# Why does my SiC MPS diode snap back far above the pn onset voltage, and what can the peak tell me?

**Question**

I have two merged PiN-Schottky (MPS) diodes in 4H-SiC, rated at 10 kV, with a drift layer of thickness $d$ = 100 µm. Long parallel p islands alternate with Schottky strips, and one metal contacts both. The pitch (one island plus one strip) is $P$ = 40 µm. The islands are $w$ = 30 µm wide in diode A and 20 µm wide in diode B. Everything else is the same.

As I raise the current, diode A first follows a nearly straight line at 300 K. $J$ is the current divided by the whole anode area, islands included.

| $J$ (A/cm²) | $V$ (V) |
|---|---|
| 10 | 2.25 |
| 20 | 3.53 |
| 30 | 4.86 |
| 40 | 6.15 |
| 50 | 7.43 |
| 60 | 8.75 |

Then the voltage peaks and snaps back:

- Diode A: peak at 10.8 V and 76 A/cm².
- Diode B: peak at 17.8 V and 140 A/cm².

The readings are made up for this exercise and rounded as data would be. Take independent standard errors of 0.02 V for each voltage in the table and 0.1 V for each peak voltage. The island width has a standard error of 0.5 µm, with the same deviation in both diodes. Currents, temperature, pitch and drift thickness count as exact.

Can I get the drift resistivity and the voltage at which the pn junction starts to inject? How far can I trust them?

---

**Answer**

Yes. The junction does not see the terminal voltage. It sees the Schottky drop plus the part of the ohmic drop that builds up between the Schottky strip and the middle of the island. Geometry fixes that part as a fraction of the total, so the peak voltage can be converted into a junction voltage.

## The model

Before injection, let the islands carry no current and lie flat at the surface $y=0$. The drift layer is ohmic with uniform resistivity $\rho$, and the cathode at $y=d$ is an equipotential. Let $V_S(J)$ be the Schottky drop, uniform along a strip. The island is at the anode potential, so the forward bias of its junction is $V_S$ plus the ohmic drop $u$ from the Schottky strip to the point just below the junction.

Let $V_{pn}$ be the junction bias at which injection begins. Injected carriers lower the drift resistance, and the model identifies the voltage peak with this onset.

## How much ohmic drop does the island see?

Put $x=0$ at the middle of a Schottky strip, so that the middle of an island is at $x=P/2$. Define

$$L=\frac{P}{\pi},\qquad \theta=\frac{\pi w}{2P}.$$

For a deep drift layer, the drop is

$$u(x,y)=\rho J\,\operatorname{Im}\left[L\arcsin\frac{\sin\big((x+iy)/L\big)}{\cos\theta}\right].$$

This satisfies the conditions of the problem:

- It is the imaginary part of an analytic function, so it obeys Laplace's equation.
- On the Schottky strip, $|\sin(x/L)|<\cos\theta$. The arcsine is real there and $u=0$.
- Below the island the real part of the arcsine is constant. That line is a streamline, so no current enters the island.
- Across one strip the real part of the bracket grows by $P$, so the mean current density is $J$.

At the surface below an island, $u$ grows towards the middle. Injection therefore begins at the middle, where

$$u=J R_{sp},\qquad R_{sp}=\rho G,\qquad G=L\,\operatorname{arccosh}(\sec\theta).$$

Far below the surface, $u\to\rho J\,(y+L\ln\sec\theta)$. The resistance of the whole path, for unit area, is then

$$R=\rho H,\qquad H=d+L\ln\sec\theta .$$

At $y=d$ in diode A, the drops below the middle of a strip and below the middle of an island differ by a fraction of 2.9 × 10⁻⁸. To that accuracy the cathode plane is an equipotential of the deep-layer solution.

## The onset and the snapback voltage

The junction condition and the terminal voltage are

$$V_S+J_{on}R_{sp}=V_{pn},\qquad V_{on}=V_S+J_{on}R,$$

with $V_S$ taken at $J_{on}$. Eliminating the current gives

$$V_{on}=V_{pn}+(V_{pn}-V_S)\,\frac{R-R_{sp}}{R_{sp}} .$$

The resistance in the numerator is the part of the path that the junction does *not* see. Solved for the unknown, with $r=R_{sp}/R=G/H$, this becomes

$$V_{pn}=(1-r)\,V_S+r\,V_{on}.$$

The resistivity has cancelled from $r$. For diode A, $G$ = 20.6 µm and $H$ = 112 µm, so $r$ = 0.183.

## Step 1: the straight branch gives $V_S$ and $\rho$

Assume thermionic emission with ideality factor 1 and a forward drop of many $k_BT/q$. With $v=k_BT/q$ = 25.9 mV,

$$V_S(J)=V_{S1}+v\ln\frac{J}{J_1},$$

where $J_1$ is the first current in the table. Subtract the logarithm from each reading:

$$U_i=V_i-v\ln\frac{J_i}{J_1}=V_{S1}+R J_i .$$

This is a straight line. With bars for means over the $n=6$ readings and $S=\sum_i(J_i-\bar J)^2$, least squares gives

$$R=\frac1S\sum_i(J_i-\bar J)U_i,\qquad V_{S1}=\bar U-R\bar J,$$

$$\sigma_R=\frac{\sigma_V}{\sqrt S},\qquad \sigma_1=\sigma_V\sqrt{\frac1n+\frac{\bar J^2}{S}} .$$

The data yield

- $R$ = 0.1291 ± 0.0005 Ω cm²,
- $V_{S1}$ = 0.949 ± 0.019 V.

The resistivity is $\rho=R/H$. Since $d\theta/dw=1/(2L)$, we have $dH/dw=\tfrac12\tan\theta$, and

$$\left(\frac{\sigma_\rho}{\rho}\right)^2=\left(\frac{\sigma_R}{R}\right)^2+\left(\frac{\tan\theta}{2H}\,\sigma_w\right)^2 .$$

**Result:** $\rho$ = 11.50 ± 0.08 Ω cm.

## Step 2: the peak gives $V_{pn}$

At the peak of diode A, the Schottky drop is $V_S$ = 1.001 V. The conversion formula then gives $V_{pn}$ = 2.796 V.

The peak current was used in the logarithm alone, so it can serve as a check. Solving $V_S(J)+JR_{sp}=V_{pn}$ with the inferred parameters gives $J_{on}$ = 75.9 A/cm², against the reading of 76 A/cm². The difference is smaller than $\sigma_{on}/R$ = 0.77 A/cm², the current error that corresponds to the error of the peak voltage.

Voltage is plotted against $J$ for diode A before injection, both at the terminals and across the junction at the middle of the island, with $T$ = 300 K, $P$ = 40 µm, $w$ = 30 µm and $d$ = 100 µm held fixed. The terminal voltage climbs steeply to the measured peak, while the junction bias rises much more slowly and reaches $V_{pn}$ = 2.80 V only near the peak current.

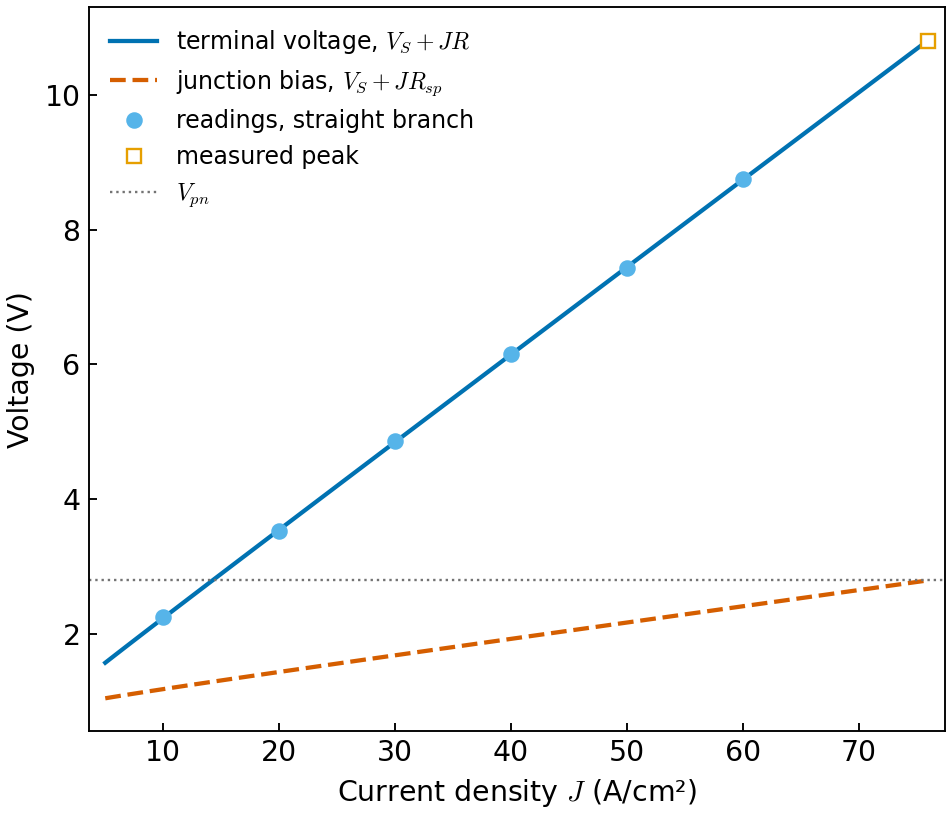

## Step 3: carry the errors through

Differentiate $r=G/H$, using $dG/dw=\tfrac12\sec\theta$:

$$\frac{dr}{dw}=\frac{\sec\theta-r\tan\theta}{2H}.$$

A width error thus shifts the inferred voltage by $k\,\delta w$, with

$$k=(V_{on}-V_S)\frac{dr}{dw}.$$

The peak reading, the fitted intercept and the width have independent errors, so to first order

$$\sigma_{pn}^2=(1-r)^2\sigma_1^2+r^2\sigma_{on}^2+k^2\sigma_w^2 .$$

| Source | Contribution to $\sigma_{pn}$ (mV) |
|---|---|
| Intercept of the straight branch | 15 |
| Peak voltage | 18 |
| Island width | 47 |

**Result:** $V_{pn}$ = 2.80 ± 0.05 V.

The island width makes the largest contribution. The error of the peak voltage is reduced by the factor $r$, while the error of the Schottky intercept passes with the larger factor $1-r$.

The band gap offers a consistency test. If the quasi-Fermi levels at the junction are split by $qV_{pn}$, Boltzmann statistics gives

$$np=N_cN_v\exp\left(\frac{qV_{pn}-E_g}{k_BT}\right),$$

where $N_c$ and $N_v$ are the effective densities of states. Non-degenerate carriers have $n<N_c$ and $p<N_v$, which requires $qV_{pn}<E_g$. The compiled gap of 4H-SiC is 3.26 eV (Deguchi 2016, temperature not stated). The inferred value lies below it by 8.7 standard errors.

## Does diode B confirm it?

Diode B has wider Schottky strips, so the same $J$ means a smaller current density in the contact. With strip widths $s=P-w$, its Schottky drop is

$$V_{S,B}=V_{S1}+v\ln\frac{J_B\,s_A}{J_1\,s_B}.$$

Its geometry gives $r_B$ = 0.107, and its peak gives $V_{pn}$ = 2.805 V. That differs from the value for diode A by 8.4 mV.

To judge this difference, note that both values share the intercept and the width error. The width sensitivity of diode B has an extra term, because the strip widths enter $V_{S,B}$:

$$k_B=(V_{on,B}-V_{S,B})\frac{dr_B}{dw}+(1-r_B)\,v\left(\frac1{s_B}-\frac1{s_A}\right).$$

The variance of the difference is

$$\sigma_\Delta^2=(r_A^2+r_B^2)\sigma_{on}^2+(r_A-r_B)^2\sigma_1^2+(k_A-k_B)^2\sigma_w^2,$$

so $\sigma_\Delta$ = 22 mV, and the two diodes agree within it.

There is a catch. The sensitivities are $k_A$ = 94.8 mV/µm and $k_B$ = 104 mV/µm, which nearly cancel in the difference. A common width error moves both estimates together, so their agreement tests the model but does not remove the largest error. A more precise measurement of the island width would reduce it.

## Why the peak is so high

In diode A the junction sees the fraction $r$ of the ohmic drop, and the terminal voltage must supply the rest. Two consequences follow:

- **A thicker drift layer raises the peak.** $R_{sp}$ and $J_{on}$ do not depend on $d$ in this model, so extra thickness $\Delta d$ adds $J_{on}\rho\,\Delta d$. For diode A, a further 10 µm at the same resistivity adds 0.87 V.
- **A wider island lowers the peak** at fixed $P$, $V_S$ and $V_{pn}$. Because $G-H=L\ln(1+\sin\theta)-d$, a drift layer with $d>L\ln2$ has $r<1$. Then $\sec\theta>r\tan\theta$, so $r$ grows with $w$, and $V_{on}=V_S+(V_{pn}-V_S)/r$ falls.